**Notes: finding a missing mid-range term from four line widths**

Model system: 100 kV writing on a tungsten film over silicon. The data below are made for this exercise and rounded. I want the forward range α and the mid-range weight ν.

**Data**

The dose correction uses one long-range term of weight T = 0.7, relative to forward energy. Each width has an independent standard error σ = 0.1 nm, rounding included. A constant reading offset is allowed. I take T, the densities and the dose factors as error-free.

Dose test, with mid- and long-range densities ρ_m = ρ_b = 0.5:
- all doses multiplied by 1/(1 − s): w₁ = 202.9 nm
- all doses multiplied by 1/(1 + s): w₂ = 198.1 nm
- s = 0.1

Density test, at the corrected dose, with ρ_b = 0.5:
- ρ_m = 0.8: w₃ = 201.5 nm
- ρ_m = 0.2: w₄ = 199.5 nm

**Edge equation**

I take the deposited energy per unit dose as

f(r) = (1/π)[exp(−r²/α²)/α² + (ν/γ²)exp(−r²/γ²) + (η/β²)exp(−r²/β²)],

with γ the mid range, β the long range and T = η + ν. The line is the region above a threshold E. My premises are a width much larger than α, a locally uniform dose D, and densities constant over the edge shift.

If an edge moves outward by δ, the forward part there is ½ erfc(δ/α), so

D[½ erfc(δ/α) + νρ_m + ηρ_b] = E.

The lumped correction sets D(½ + Tρ_b) = E. Eliminating D gives

erf(δ/α) = 2ν(ρ_m − ρ_b).

For small δ/α, erf(δ/α) ≈ 2δ/(√π α). Two edges then give the width error

Δw = 2√π αν(ρ_m − ρ_b).

The data fix α and ν separately because the dose test contains α without ν. With ρ_m = ρ_b = ρ and dose factor q, the same balance gives

erf(δ/α) = (1 + 2Tρ)(1 − 1/q).

The two factors make the right side ±a, where a = s(1 + 2Tρ) = 0.170.

**Inversion**

Differences remove the reading offset. Let A = w₁ − w₂ = 4.80 nm, B = w₃ − w₄ = 2 nm, and d = 0.300, the size of ρ_m − ρ_b in the density test. To first order,

A = 2√π αa and B = 4√π ανd.

Hence

α = A/(2√π a) = 7.97 nm,
ν = aB/(2dA) = 0.118,
η = T − ν = 0.582.

Keeping the full error function gives α = 7.90 nm and ν = 0.119. Both shifts are smaller than the standard errors below.

**Errors**

A and B are independent, each with variance 2σ². To first order in the reading errors,

σ_α = α√2 σ/A = 0.23 nm,
σ_ν = ν√2 σ √(1/A² + 1/B²) = 0.0090.

Since T is fixed, σ_η = σ_ν. An error in A moves α and ν in opposite directions:

cov(α, ν) = −2σ²αν/A²,

which is a correlation coefficient of −0.38.

In the product αν, A cancels. The width error per unit density difference is therefore

K = 2√π αν = B/(2d) = 3.33 nm,
σ_K = σ/(√2 d) = 0.24 nm.

So the density test alone fixes K, and the dose test splits it into α and ν.

α is varied in the plot, and the curves give the first-order weight ν = K/(2√π α) that the density test then requires, with B = 2 nm and d = 0.300 held fixed for the middle curve and K shifted by ±σ_K for the outer two. The density test alone allows every point along the middle curve, with ν falling as α grows. The vertical lines mark α from the dose test and its standard error, and the central line picks out ν = 0.118 on the middle curve.

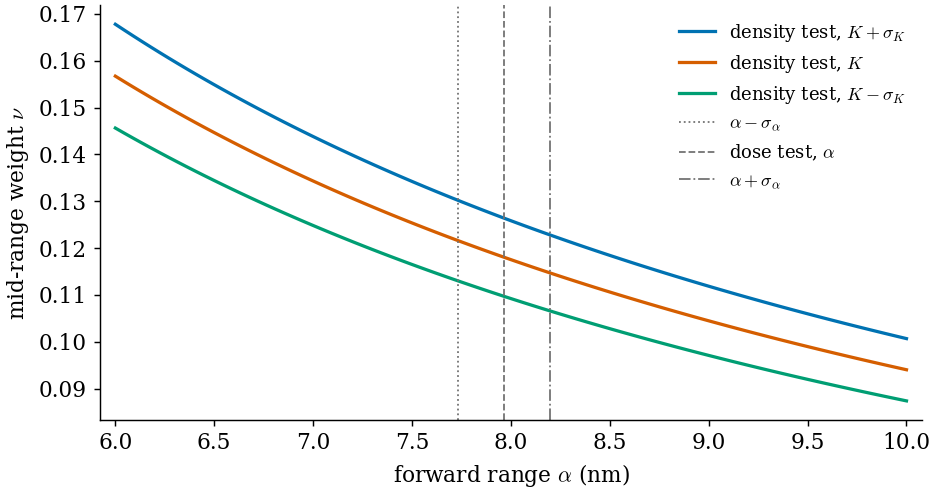

